# Choosing a stress for a [110] channel

The candidate has to choose a stress for a thick n-type film on a (001) wafer. The purpose is to raise the room-temperature conductivity by at least 20 % with as little stress as possible. The crystal is a model with silicon-type conduction valleys: three pairs, along $x$, $y$ and $z$. Deformation potentials give the valley shifts, and Boltzmann statistics at 300 K distribute the electrons. Four loads of equal size are on the table.

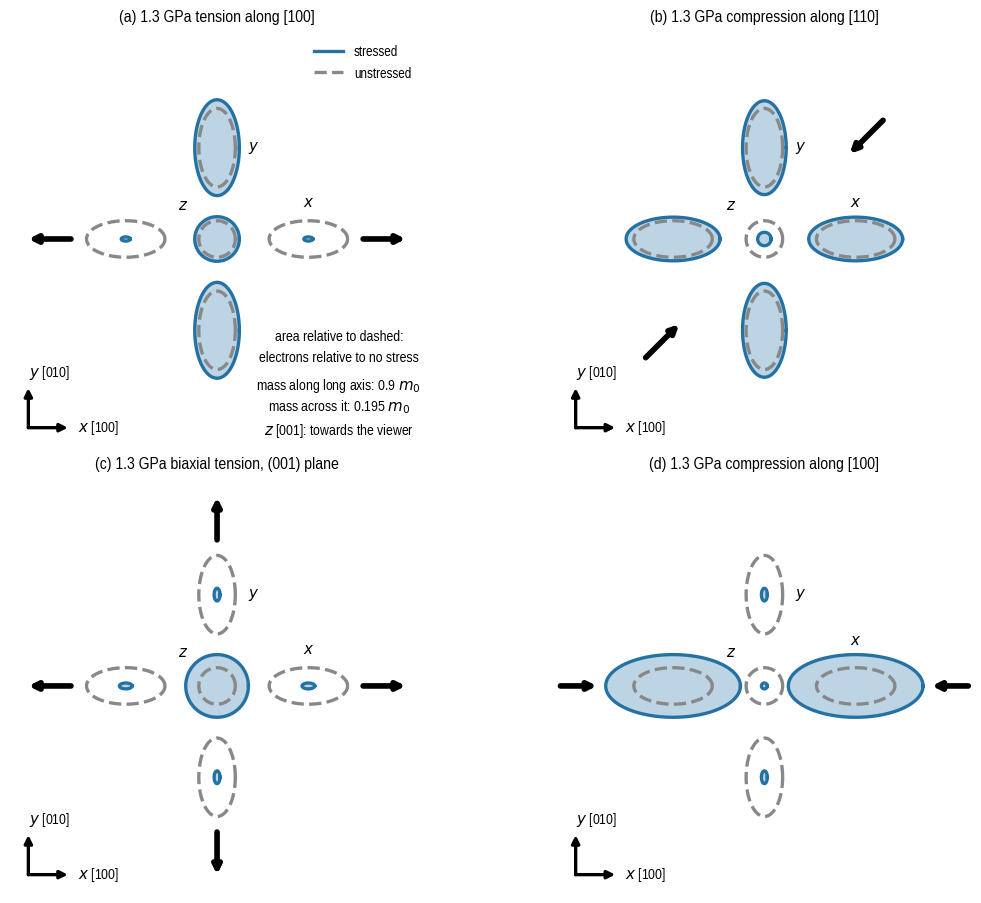

**Examiner:** Begin with current along [100]. Which loads help?

**Student:** Those where the two $x$ outlines have shrunk to specks. An $x$ electron has its heavy mass, $0.9\,m_0$, along the current. Once those valleys are empty, every remaining electron responds with $0.195\,m_0$. Two of the four panels do this.

**Examiner:** In one of them the electrons end up in two families, in the other in a single family. Does that matter?

**Student:** Not at this load, with the $x$ valleys almost empty in both. The $y$ and $z$ valleys are equally light along $x$, so it makes no difference how the electrons are divided between them. I'd take the uniaxial tension, since it needs pulling along one axis only.

**Examiner:** Now the channel is laid out along [110], from lower left to upper right in the drawing. Do you keep your choice?

**Student:** Yes. The heavy valleys are still empty, so the gain should be the same.

**Examiner:** Lay a ruler at 45° across the filled $y$ ellipses in panel (a). Is it along their short axis?

**Student:** No, it cuts them obliquely. "Heavy" depends on the current direction, and I carried the word over from [100]. Along the diagonal a $y$ valley has the mean of its two inverse masses:

$$\frac{1}{2}\left(\frac{1}{0.9}+\frac{1}{0.195}\right)=3.12$$

in units of $1/m_0$. A $z$ valley keeps $1/0.195=5.13$.

**Examiner:** And the gain?

**Student:** In (a) the $y$ and $z$ outlines have grown by the same factor, so the two families hold equal numbers. Neglecting the specks, the average is $(3.12+5.13)/2=4.12$. Without stress it is $(1.11+5.13+5.13)/3=3.79$. With one fixed scattering time for all valleys, conductivity follows this average, so the gain is only about 9 %.

**Examiner:** Then choose again.

**Student:** I want the electrons in the valleys whose cross-section in this plane is a circle, because they are light in every in-plane direction. That is the panel where only the centre has grown. If all electrons were there, the gain would be $5.13/3.79-1$, or 35 %.

**Examiner:** How close to that limit is the drawn load?

**Student:** Very close. Each family starts with a third of the electrons, so no area can grow more than threefold, and no diameter by more than $\sqrt3\approx1.73$. The blue circle has practically reached that size against its dashed one.

**Examiner:** So you are paying for stress that buys little. What would half of it do? You may use only the same panel.

**Student:** The valley splitting $\Delta$ is proportional to stress, and the population ratio of an upper to the lower family is $e^{-\Delta/kT}$, with $kT$ the thermal energy. Halving the stress therefore takes the square root of that ratio. The populations are drawn as areas, and the square root of an area ratio is a ratio of lengths. So I compare the short width of an $x$ speck with the diameter of the central circle. I read roughly one to ten.

**Examiner:** You have just read the populations at 0.65 GPa from a drawing made for 1.3 GPa. Finish the estimate.

**Student:** The $x$ and $y$ families each hold a tenth of what $z$ holds, so the $z$ share is $1/1.2=0.83$. For this current the gain grows linearly with the $z$ share, from zero at one third to 35 % at one. We are at $(0.83-0.33)/0.67$, three quarters of the way, so about 26 %. The target is met at half the load.

**Examiner:** Your speck is hardly wider than the line that draws it. Is there a second place to check that tenth?

**Student:** Panel (b). Compression along the diagonal puts half its size on $x$ and half on $y$ as normal stress. The splitting depends only on differences between normal stresses, so here it is half that in (c), with the order reversed. Now the *areas* should stand at one to ten. The small central circle is a little under a third as wide as the short width of an $x$ outline. Squared, that is about a tenth.

**Examiner:** Would you trust (b) equally for a conductivity?

**Student:** Less. Its load also contains shear, which in real silicon changes the masses themselves, and the model keeps them fixed. Biaxial tension in the (001) plane has no such shear. Stress can still alter the scattering between valleys, though, so my 26 % is the part due to repopulation alone.

**Examiner:** You need only 20 %. How far down can you go?

**Student:** That gain is $20/35=0.57$ of the way, a $z$ share of 0.71. The $x$ and $y$ families then hold about a fifth of that each. Stress goes as the logarithm of the ratio, so I need $\ln5/\ln10=0.70$ of 0.65 GPa, about 0.45 GPa.

**Examiner:** Your specification, then?

**Student:** For current along [110]: biaxial tension, 0.45 GPa. If the layout can be turned to [100], uniaxial tension along the current is better still. There 20 % allows an $x$ share of 0.14, with 0.43 in each of the other two families. The ratio need only fall to a third, and the splitting per gigapascal is the same, so about 0.3 GPa is enough.

A run of the calculation behind this needed 0.07 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
